# The zero-temperature assumption in the Chayes–Chayes–Ruskai theorem

On a finite lattice, every interior density belongs to a ground-state ensemble of some potential. For a model $t_{2g}$ impurity whose ensemble weights the states of two crossing levels unequally, a low temperature $T>0$ shifts the potential at leading order by a term linear in $T$, derived below.

## The theorem

Take $N$ fermions in $M$ spin orbitals, $0<N<M$, with

$$H(v)=H_0+\sum_i v_i\hat n_i .$$

Here $H_0$ is any fixed Hermitian operator on the $N$-particle space; it contains hopping and interaction. The target density $n$ has $\sum_i n_i=N$ and is interior, meaning $\eta=\min_i\min(n_i,1-n_i)>0$.

Let $E(v)$ be the lowest eigenvalue of $H(v)$. As a minimum of functions linear in $v$, it is concave, and so is

$$G(v)=E(v)-v\cdot n .$$

Adding a constant to $v$ leaves $G$ unchanged.

As a trial state, fill the $N$ orbitals of lowest $v_i$, and call the highest filled potential $\mu$. The variational principle gives

$$G(v)\le\|H_0\|+\sum_{\rm filled}(v_i-\mu)(1-n_i)-\sum_{\rm empty}(v_i-\mu)\,n_i\le\|H_0\|-\eta\,(\max_i v_i-\min_i v_i).$$

Thus $G\to-\infty$ along every non-constant direction, and the continuous function $G$ has a maximiser $v^0$.

By degenerate perturbation theory, the one-sided slope of $G$ at $v^0$ along a direction $u$ is $\min_\rho u\cdot(n[\rho]-n)$. Here $\rho$ runs over the ensembles of ground states of $H(v^0)$, and $n[\rho]$ is the density of $\rho$. These densities form a compact convex set. If $n$ lay outside it, a separating hyperplane would supply a direction of positive slope, which is impossible at a maximum. Hence **$n$ is a ground-ensemble density of $v^0$**.

## Where zero temperature enters

The last step lets the weights of degenerate ground states be chosen freely, so one potential can serve a whole set of densities. In a canonical ensemble at $\tau=k_BT>0$ this freedom is gone: an eigenstate $k$ of energy $E_k$ has weight $p_k\propto e^{-E_k/\tau}$. Unequal weights then require a splitting of the levels, which the potential has to supply.

To drop the assumption, replace $E$ by the free energy

$$F(v)=-\tau\ln{\rm Tr}\,e^{-H(v)/\tau}.$$

Since $F\le E$, the bound above still holds and $F-v\cdot n$ has a maximiser. The function $F$ is smooth and its gradient is the thermal density, which therefore equals $n$ at the maximiser.

With $A=\sum_i u_i\hat n_i$, second-order perturbation theory gives

$$\frac{d^2F(v+\lambda u)}{d\lambda^2}\bigg|_{\lambda=0}=-\sum_{k,l}\big|\langle k|A-\langle A\rangle|l\rangle\big|^2\,\frac{p_k-p_l}{E_l-E_k},$$

where the fraction means $p_k/\tau$ for equal energies. Every fraction is positive, so the curvature is negative unless $A$ is a multiple of the identity. In that case, moving one fermion from orbital $i$ to orbital $j$ shows that $u_i=u_j$. So $F$ is strictly concave along non-constant directions, and **at $T>0$ the potential is unique up to a constant**.

## The impurity at zero temperature

Our model of a transition-metal defect in a memory oxide has three orbitals, $xy$, $xz$ and $yz$, which hold $N=2$ electrons and are not coupled to a bath. The interaction $H_0$ has the Kanamori form, with exchange $J>0$:

- Two electrons in different orbitals have energy $U-3J$ as a triplet and $U-J$ as a singlet.
- A doubly occupied orbital has energy $U$, and the pair hops to either other orbital with matrix element $J$.

Energies are measured from $U$. The target has $m/2$ electrons in each $xy$ spin orbital and $(2-m)/4$ in each of the other four, so it is interior for $0<m<2$.

Both $H_0$ and the target are invariant under spin reversal and under $xz\leftrightarrow yz$. The unique thermal potential must share these symmetries. Up to a constant it is therefore a tetragonal crystal field, $v_{xy}=-\Delta$ and $v_{xz}=v_{yz}=0$.

The pair state $xy^2$ mixes with $(xz^2+yz^2)/\sqrt2$ through the block

$$\begin{pmatrix}-2\Delta&\sqrt2J\\ \sqrt2J&J\end{pmatrix},$$

whose eigenvalues are $J/2-\Delta\pm R$ with $R=\sqrt{(\Delta+J/2)^2+2J^2}$. The $xy$ occupation of a level is minus the derivative of its energy with respect to $\Delta$. With $R'=dR/d\Delta$, the 15 states are:

| Level | Energy | Degeneracy | $xy$ occupation |
|---|---|---|---|
| triplets with one $xy$ electron | $-3J-\Delta$ | 6 | 1 |
| triplet with none | $-3J$ | 3 | 0 |
| singlets with one $xy$ electron | $-J-\Delta$ | 2 | 1 |
| singlets with none | $-J$ | 2 | 0 |
| lower pair singlet | $J/2-\Delta-R$ | 1 | $1+R'$ |
| upper pair singlet | $J/2-\Delta+R$ | 1 | $1-R'$ |

The lower pair singlet lies below the sixfold triplet level by $\varepsilon=R-7J/2$. The two cross at $R_0=7J/2$, where

$$\Delta_0=\frac{\sqrt{41}-1}{2}J,\qquad b\equiv R'(\Delta_0)=\frac{\sqrt{41}}{7},\qquad \kappa\equiv R''(\Delta_0)=\frac{2J^2}{R_0^3}.$$

At the crossing these seven states span the ground space, and the next level lies $2J$ higher. Give the singlet the weight

$$q=\frac{m-1}{b}$$

and each of the six triplet states the weight $(1-q)/6$. This ensemble reproduces the target. The single field $\Delta_0$ thus represents every $m$ between 1 and $1+b$, which is 1.915.

## The first correction

Fix $m$ inside this interval, so that $0<q<1$, and let $\tau/J\to0$. Near $\Delta_0$ the other eight states have weights of order $e^{-2J/\tau}$ or smaller, which contribute to no power of $\tau$. The seven low states give

$$m-1=\frac{R'}{1+6e^{-\varepsilon/\tau}},\qquad\text{or}\qquad \varepsilon=\tau\ln\frac{6bq}{R'-bq}.$$

Put $\Delta=\Delta_0+\delta$, so that $\varepsilon=b\delta+\kappa\delta^2/2+\dots$ and $R'=b+\kappa\delta+\dots$ With $L=\ln[6q/(1-q)]$, the condition becomes

$$b\delta+\frac{\kappa\delta^2}{2}=\tau L-\frac{\tau\kappa\delta}{b(1-q)}+\dots$$

Because $b\ne0$, it can be solved order by order as $\delta=\delta_1+\delta_2+O(\tau^3)$. The terms linear in $\tau$ give the first correction,

$$\boxed{\;\delta_1=\frac{k_BT}{b}\,\ln\frac{6q}{1-q}\;}$$

and the quadratic terms give

$$\delta_2=-\frac{\kappa\tau^2L}{b^3}\left(\frac L2+\frac1{1-q}\right).$$

The first correction contains neither $U$ nor $J$. It changes sign at $q=1/7$, where the seven states already have equal weights and need no splitting.

The zero-temperature ensemble has the entropy

$$S=-k_B\left[q\ln q+(1-q)\ln\frac{1-q}{6}\right].$$

Since $dS/dq=-k_BL$, the correction is an entropy gradient: $\delta_1=-T\,dS/dm$.

The ratio $\delta_2/\delta_1$ is proportional to $\tau/J$, and its coefficient diverges as $q\to0$ or $q\to1$. The expansion is therefore one at fixed $q$ and is not uniform up to the ends of the interval.

## Size of the correction

Assume $J$ = 0.5 eV; the numbers that follow belong to this model. The zero-temperature field is then $\Delta_0$ = 1.351 eV. The last column below is the shift $\Delta-\Delta_0$ found by solving $-\partial F/\partial\Delta=m$ numerically with all 15 states.

| $m$ | $T$ (K) | $\delta_1$ (meV) | $\delta_2$ (meV) | Full shift (meV) |
|---|---|---|---|---|
| 1.05 | 300 | -29.92 | 0.05 | -29.87 |
| 1.5 | 300 | 55.92 | -0.52 | 55.43 |
| 1.8 | 300 | 105.52 | -2.99 | 102.90 |
| 1.5 | 900 | 167.77 | -4.64 | 163.79 |

In each row $\delta_1$ lies within 5% of the full shift, and adding $\delta_2$ brings it closer. The three densities at 300 K share one field at zero temperature, but now require fields spread over 133 meV.

For $m$ = 1.5 at 300 K, the first correction is 4.1% of $\Delta_0$. If it is omitted and the field is held at $\Delta_0$, the seven low states are equally populated. The $xy$ occupation is then $1+b/7$, or 1.13, up to terms of order $e^{-2J/\tau}$, and misses the target by 0.37 electrons. As $T\to0$ the correction to the potential vanishes linearly, while the density error made by omitting it tends to this finite value.

The shift $\Delta-\Delta_0$ is plotted against the target $m$ for $J$ = 0.5 eV at 300 K and 900 K, both from all 15 states and from the first correction $\delta_1$. The single zero-temperature field gives way to a different field for each $m$, and the shift changes sign at $q=1/7$, where $m$ = 1.13. The first correction follows the full shift over most of the interval but overshoots as $m$ approaches $1+b$, more strongly at the higher temperature.

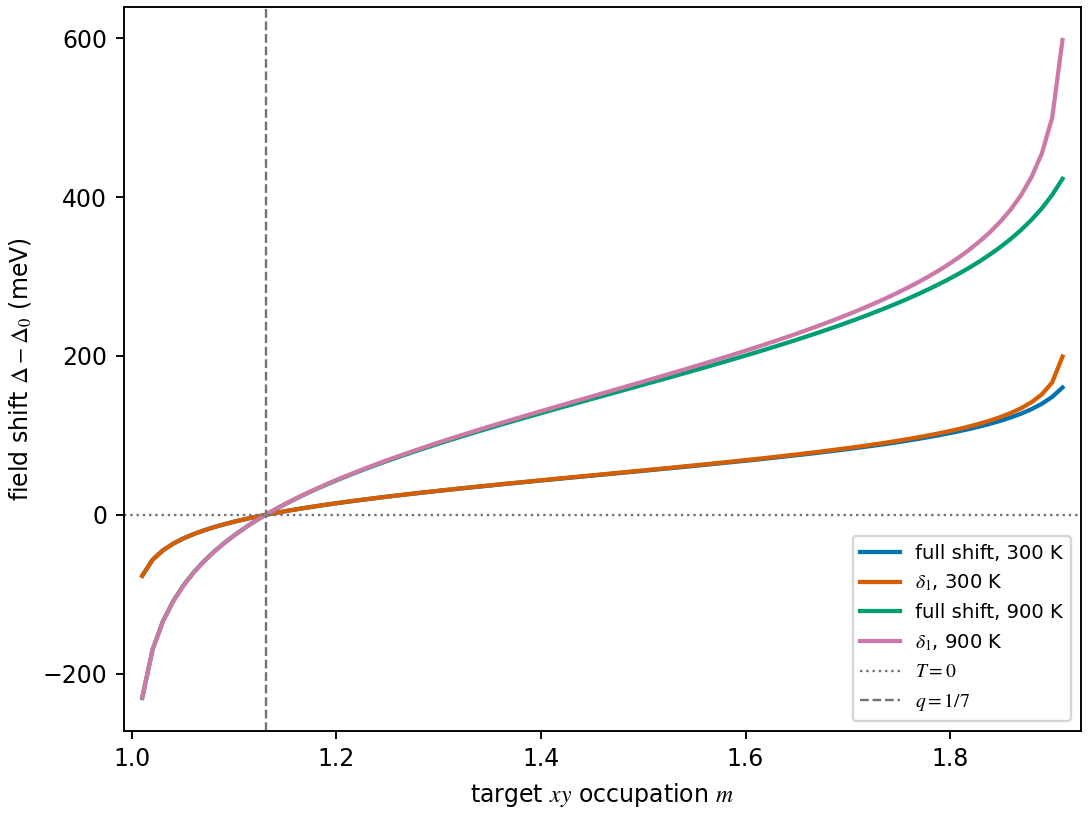

